Dear colleague,

Silicon that is etched by fluorine atoms through a fluorocarbon film of thickness h recedes at the rate

R = D c₀ / [4n(h + D/k)]

under the seven premises listed below. Here D is the diffusivity of fluorine in the film, c₀ is its concentration just inside the face exposed to the plasma, k is the reaction velocity at the buried silicon surface, and n is the number of silicon atoms per unit volume. I shall derive this formula for you and show that it becomes an inverse-thickness law when h greatly exceeds D/k. I shall then relax three of the premises, one at a time, and finish with numbers for a model of a CF₄/H₂ plasma with a growing hydrogen fraction.

1. Premises and conventions

P1, geometry. The film is a flat, homogeneous continuum of constant thickness h, and nothing varies along its plane. The coordinate x runs from the plasma face, x = 0, to the silicon, x = h. The coordinates move with the film–silicon interface, and the film material is at rest in them, so the film rides on the receding silicon. The thickness is a given parameter, whatever balance of deposition and removal maintains it.

P2, transport. The concentration c(x,t) counts mobile fluorine atoms per unit volume of film and excludes the fluorine bound in the film's own structure. The mobile atoms are neutral and dilute, and their flux obeys Fick's law with a constant D > 0:

J = −D ∂c/∂x.   (1)

A positive J is directed toward the silicon.

P3, conservation. Mobile fluorine is neither created nor consumed inside the film.

P4, outer face. The plasma holds the concentration just inside the film at a fixed value:

c(0,t) = c₀.   (2)

P5, interface. The silicon consumes fluorine at a rate of first order in the local concentration, and the interface stores none. The flux that arrives therefore equals the flux consumed:

−D ∂c/∂x = k c   at x = h.   (3)

The constant k > 0 has the dimension of a velocity. By my convention, kc counts fluorine atoms consumed per unit area and time, not product molecules formed.

P6, product. Every fluorine atom consumed at the interface ends up in SiF₄, and silicon leaves by no other route. The SiF₄ escapes through the film without altering D or k.

P7, steady state. The concentration does not depend on time.

Temperature and ion bombardment enter this description through the values of D, k, c₀ and h. Whenever I speak of the dependence of R on one of these four quantities, the other three are held fixed.

2. The concentration profile

Take a slice of film of unit area between x and x + dx. By P3, its content of mobile fluorine changes by the difference between the flux entering at x and the flux leaving at x + dx, so that ∂c/∂t = −∂J/∂x. Inserting (1), with D constant, gives the diffusion equation

∂c/∂t = D ∂²c/∂x².   (4)

By P7 the left side vanishes. Two integrations then give c = A + Bx, with constants A and B, and the flux J = −DB is the same at every depth.

Condition (2) fixes A = c₀. Condition (3) becomes

−DB = k(c₀ + Bh).

Collecting the terms in B gives B(D + kh) = −kc₀. The factor D + kh is positive, so there is one solution, B = −c₀/(h + D/k). I define the length

ℓ = D/k,   (5)

in terms of which the steady profile is

cₛ(x) = c₀ [1 − x/(h + ℓ)].   (6)

This straight line would reach zero if you continued it a distance ℓ beyond the interface. The concentration at the silicon and the flux through the film follow from (6) and (1):

cₛ(h) = c₀ ℓ/(h + ℓ),   (7)

J = D c₀/(h + ℓ) = c₀/(h/D + 1/k).   (8)

The second form of (8) splits c₀ into two parts. The part Jh/D is the drop in concentration that drives the flux across the film, and the part J/k is the concentration that must remain at the interface to consume that flux. The two parts stand in the ratio h/ℓ = kh/D.

3. From the flux to the etch rate

Let R be the thickness of silicon removed per unit time. In the coordinates of P1 the solid moves toward the interface at the speed R, and so it delivers nR silicon atoms per unit area and time. By P6 each of them leaves with four fluorine atoms, and these account for all the fluorine consumed. The fluorine balance of the interface is therefore

J = 4nR.   (9)

Equating (8) and (9) gives the result:

R = D c₀ / [4n(h + D/k)].   (10)

The ratio c₀/n is a pure number and D divided by a length is a velocity, so R is a velocity, as its definition requires.

4. The inverse-thickness law

As h tends to zero, (10) tends to the reaction-limited rate

R₀ = k c₀/(4n),   (11)

which does not contain D. As k tends to infinity at fixed h, it tends to the diffusion-limited rate

R∞ = D c₀/(4nh),   (12)

which does not contain k. Taking the reciprocal of (10) shows that 1/R = 1/R₀ + 1/R∞, so for h > 0 the rate lies below both limits. Equivalent forms are

R = R₀/(1 + h/ℓ) = R∞/(1 + ℓ/h).   (13)

At h = ℓ the two limits are equal and R is half of either. For h ≫ ℓ the last denominator in (13) approaches 1 and R approaches R∞, which varies as 1/h. This is the inverse-thickness law. Its error follows from (13) without any expansion:

(R∞ − R)/R = ℓ/h.   (14)

If you want (12) to exceed the full rate by no more than a fraction ε, you need h ≥ ℓ/ε.

The origin of the law can be read from (7). For h ≫ ℓ the concentration at the silicon is a small fraction of c₀, so nearly the whole of c₀ is dropped across the film. The gradient then approaches c₀/h in magnitude, and the flux, which is proportional to the gradient, approaches Dc₀/h.

Logarithmic differentiation of (10) gives the sensitivity of the rate to each parameter:

∂ln R/∂ln h = −h/(h + ℓ),
∂ln R/∂ln D = h/(h + ℓ),
∂ln R/∂ln k = ℓ/(h + ℓ),
∂ln R/∂ln c₀ = 1.   (15)

On a doubly logarithmic plot of R against h, the slope thus passes from 0 for thin films, through −1/2 at h = ℓ, toward −1 for thick films. Over the same range the sensitivity to k falls from 1 toward 0. The proportionality to c₀ holds at every thickness.

5. What your rates can determine

Rearranging (10) gives

c₀/R = (4n/D)(h + ℓ).   (16)

For a series of runs with common D and k, a plot of c₀/R against h is a straight line with slope 4n/D and intercept 4n/k. Its continuation meets the thickness axis at h = −ℓ.

You can find ℓ without knowing the absolute value of c₀. Suppose that you have a signal S proportional to c₀, with the same unknown factor in every run, and form Q = S/R. By (16), Q = K(h + ℓ) with a constant K. Two runs at different thicknesses h₁ and h₂ give Q₂ − Q₁ = K(h₂ − h₁) and Q₁h₂ − Q₂h₁ = Kℓ(h₂ − h₁). Dividing the second relation by the first eliminates K:

ℓ = (Q₁h₂ − Q₂h₁)/(Q₂ − Q₁).   (17)

Steady rates and thicknesses cannot separate D, k and c₀, however. If you multiply D and k by a common factor and divide c₀ by that factor, both Dc₀ and ℓ are unchanged, and so is (10) at every h. With n known, the data determine the products Dc₀ and kc₀, and a further measurement is needed to split them.

6. The approach to the steady state

I now drop P7, keep h and c₀ constant, and start from an arbitrary square-integrable profile. The deviation u = c − cₛ obeys (4), because the equation is linear and cₛ solves it. Subtracting the boundary conditions for cₛ from those for c gives u = 0 at x = 0 and −D ∂u/∂x = ku at x = h.

A solution of the form u = φ(x) exp(−γt) requires

−Dφ″ = γφ,   φ(0) = 0,   −Dφ′(h) = kφ(h),   (18)

where a prime denotes d/dx. This is a regular Sturm–Liouville problem, so its eigenvalues γ are real and its eigenfunctions form a complete orthogonal set. Multiply the differential equation by φ, integrate from 0 to h by parts, and use both boundary conditions:

γ ∫φ² dx = D ∫φ′² dx + kφ(h)².   (19)

The right side is positive for every eigenfunction, so every γ is positive and every mode decays.

With γ > 0, the solutions that vanish at x = 0 are φ = sin(μx/h) with μ > 0, and γ = Dμ²/h². The condition at x = h becomes

μ cos μ + (h/ℓ) sin μ = 0.   (20)

For 0 < μ ≤ π/2 the first term is not negative and the second is positive, so there is no root in that interval. At μ = π the left side equals −π. The smallest root μ₁ therefore lies between π/2 and π, and the longest decay time, τ = h²/(Dμ₁²), satisfies

h²/(π²D) < τ < 4h²/(π²D).   (21)

By orthogonality, the mean square of u is a sum of positive contributions from the separate modes. The root mean square of u consequently falls at least as fast as exp(−t/τ). The steady profile is thus reached from any such start, on a time scale that (21) bounds for every value of k. The instantaneous etch rate, k c(h,t)/(4n), tends to (10) through the same decaying modes.

7. A finite exchange rate at the plasma face

I restore P7 and replace P4 by a balance of fluxes. Let fluorine atoms strike the film with a flux Γ, let a fraction s of them enter, and let mobile atoms escape back to the gas with a flux v c(0), where v is a constant velocity. The net inward flux is

J = sΓ − v c(0) = v[c* − c(0)],   with c* = sΓ/v.   (22)

The concentration c* is the one at which entry and escape would balance. Inside the film the derivation of (8) is unchanged if c(0) takes the place of c₀, so c(0) = J(h + ℓ)/D. Substituting this in (22) gives J[1 + v(h + ℓ)/D] = vc*. With (9), the etch rate is

R* = D c* / [4n(h + ℓ + D/v)].   (23)

This has the form of (10), with ℓ replaced by ℓ + D/v. The inverse-thickness law survives for h ≫ ℓ + D/v, and the length that you would extract with (17), from a signal proportional to c*, is this sum.

Using (10) with c₀ = c* overestimates R* by the fraction D/[v(h + ℓ)]. Premise P4 is therefore the limit of (22) in which this fraction tends to zero, and in that limit c₀ = sΓ/v. For a Maxwellian gas of fluorine atoms with number density N and mean speed V, kinetic theory gives Γ = NV/4. At fixed gas temperature, s and v, the concentration c₀ is then proportional to N.

8. Loss of fluorine inside the film

I restore P4 and replace P3 by a first-order loss, such as a reaction of the mobile atoms with hydrogen held in the film, at a rate κc per unit volume with constant κ. The steady balance of a slice becomes Dc″ = κc. With the decay length λ = √(D/κ), its general solution can be written

c = C₁ cosh[(h − x)/λ] + C₂ sinh[(h − x)/λ].

At x = h this gives c = C₁ and −Dc′ = DC₂/λ, so condition (3) requires C₂ = C₁λ/ℓ. Condition (2) then gives

C₁ = c₀ℓ / [ℓ cosh(h/λ) + λ sinh(h/λ)].

The flux consumed by the silicon is kC₁. Dividing it by 4n and using kℓ = D, I obtain the rate

R† = D c₀ / {4n[ℓ cosh(h/λ) + λ sinh(h/λ)]}.   (24)

As λ tends to infinity, the square bracket tends to ℓ + h and (10) is recovered.

To bound the effect of a finite λ, put z = h/λ. Since sinh z is the integral of the increasing function cosh from 0 to z, it lies between z and z cosh z. The square bracket in (24) therefore lies between h + ℓ and (h + ℓ) cosh z, and

R/cosh(h/λ) ≤ R† ≤ R.   (25)

Together, (14) and (25) show that the inverse-thickness law holds in the window ℓ ≪ h ≪ λ. For h ≫ λ both hyperbolic functions approach exp(z)/2, and the rate approaches the exponential form Dc₀ exp(−h/λ)/[2n(ℓ + λ)].

You can distinguish this loss from the finite exchange of section 7 by the plot of section 5. Finite exchange shifts the straight line and leaves it straight. Loss bends it upward, because by (24) the second derivative of c₀/R† with respect to h equals (c₀/R†)/λ², which is positive.

9. A model of hydrogen addition

I return to premises P1 to P7 and let y be the mole fraction of H₂ in a CF₄/H₂ feed, with 0 ≤ y < 1. Each value of y denotes a separate steady state. I assume that D and k do not depend on y, and that hydrogen acts in two ways.

First, it lowers the supply of fluorine. I assume that fluorine atoms are produced in the gas at a rate G(1 − y) per unit volume, in proportion to the CF₄ fraction. I also assume that each atom is lost with a frequency ν₀ + ν₁y, where the second term represents conversion to HF and G, ν₀ and ν₁ are positive constants. Equating production and loss gives N = G(1 − y)/(ν₀ + ν₁y). With c₀ proportional to N, as in section 7,

c₀(y) = c₀(0) f(y),   f(y) = (1 − y)/(1 + ay),   a = ν₁/ν₀.   (26)

Second, it thickens the film. For this I assume the linear relation

h(y) = h₀ + by,   (27)

with positive lengths h₀ and b. Inserting (26) and (27) in (10) gives

R(y) = D c₀(0) f(y) / [4n(h₀ + by + ℓ)],   (28)

and its logarithmic derivative is

d ln R/dy = −1/(1 − y) − a/(1 + ay) − b/(h₀ + by + ℓ).   (29)

The three terms come from dilution of the feed, scavenging of fluorine and thickening of the film. Each is negative, so the rate of the model falls steadily as hydrogen is added.

Because c₀ and h change together in such a series, the slope of ln R against ln h is not the partial derivative in (15). Between two runs, labelled 1 and 2, equation (28) gives the slope

p = ln(f₂/f₁)/ln(h₂/h₁) − ln[(h₂ + ℓ)/(h₁ + ℓ)]/ln(h₂/h₁).   (30)

The second term, with its sign, is the average of −h/(h + ℓ) over the interval of ln h, and so it lies between −1 and 0. The first term is an additional negative contribution from the falling supply. You remove it by dividing each rate by f before plotting.

10. Numerical illustration

All the following parameters are assumed round values, so the results belong to the model and are not data on silicon or on a real plasma. For the solid I assume n = 5 × 10²² cm⁻³. For the film and the interface I assume D = 1 × 10⁻¹⁰ cm²/s and k = 0.002 cm/s. For the supply I assume c₀(0) = 5 × 10¹⁹ cm⁻³ and a = 5, and for the thickness I assume h₀ = 1 nm and b = 20 nm.

Equation (5) gives ℓ = 0.50 nm. Without hydrogen, the reaction-limited rate (11) is R₀ = 5 nm/s. Equations (26) to (28), with (12) for R∞, give the following series.

y      h (nm)    f        R (nm/s)    R∞ (nm/s)    Rh/f (nm²/s)
0      1.0       1.00     1.6667      2.5000       1.67
0.1    3.0       0.60     0.4286      0.5000       2.14
0.2    5.0       0.40     0.1818      0.2000       2.27
0.3    7.0       0.28     0.0933      0.1000       2.33
0.4    9.0       0.20     0.0526      0.0556       2.37

From the first row to the last the rate falls by a factor of 31.7. This is the product of a factor 5 from the supply and a larger factor, 6.33, from the film.

For the thickest film h/ℓ = 18, and by (7) the concentration at the silicon is 5.26% of c₀. The smallest root of (20) is then μ₁ = 2.98, so the profile settles with the decay time τ = 0.914 ms. By (25), a loss inside this film would lower the rate by no more than 10% provided that λ is at least 19.3 nm.

By (14), the inverse-thickness rate R∞ exceeds R by 50% without hydrogen and by 5.56% at y = 0.4. The excess drops to 10% at h = 5.0 nm, which the model reaches at y = 0.20.

Between y = 0.2 and y = 0.4, a plot of the uncorrected ln R against ln h would show you the slope p = −2.11. Of this, −1.18 is the supply term of (30). After division by f the slope is −0.930, against −1 for the inverse-thickness law. Correspondingly, the product Rh/f in the last column rises toward the constant Dc₀(0)/(4n) = 2.50 nm²/s, and at y = 0.4 it has reached 94.7% of that value.

The plot below shows the rate (10) against h on logarithmic axes, with D, k and n as above and c₀ held at c₀(0): it leaves the reaction-limited value R₀ = 5 nm/s, bends around h = ℓ = 0.50 nm, and approaches the inverse-thickness law (12). The points are the five runs of the table. You can see that the uncorrected rates fall more steeply than 1/h, because the supply falls as the film thickens, whereas the rates divided by f lie on the curve.

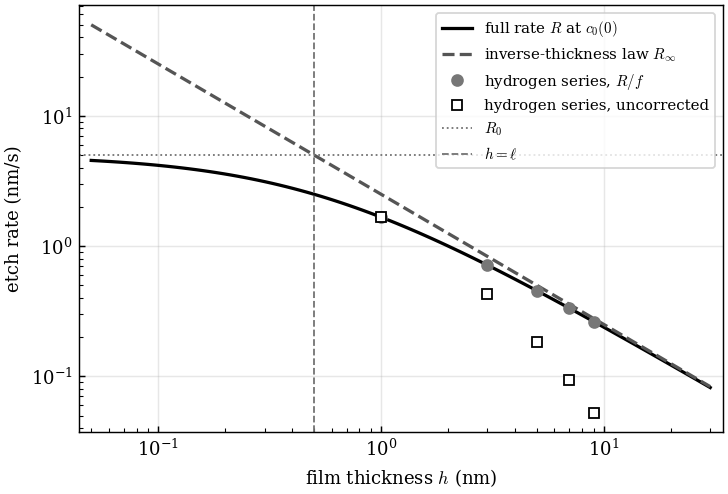

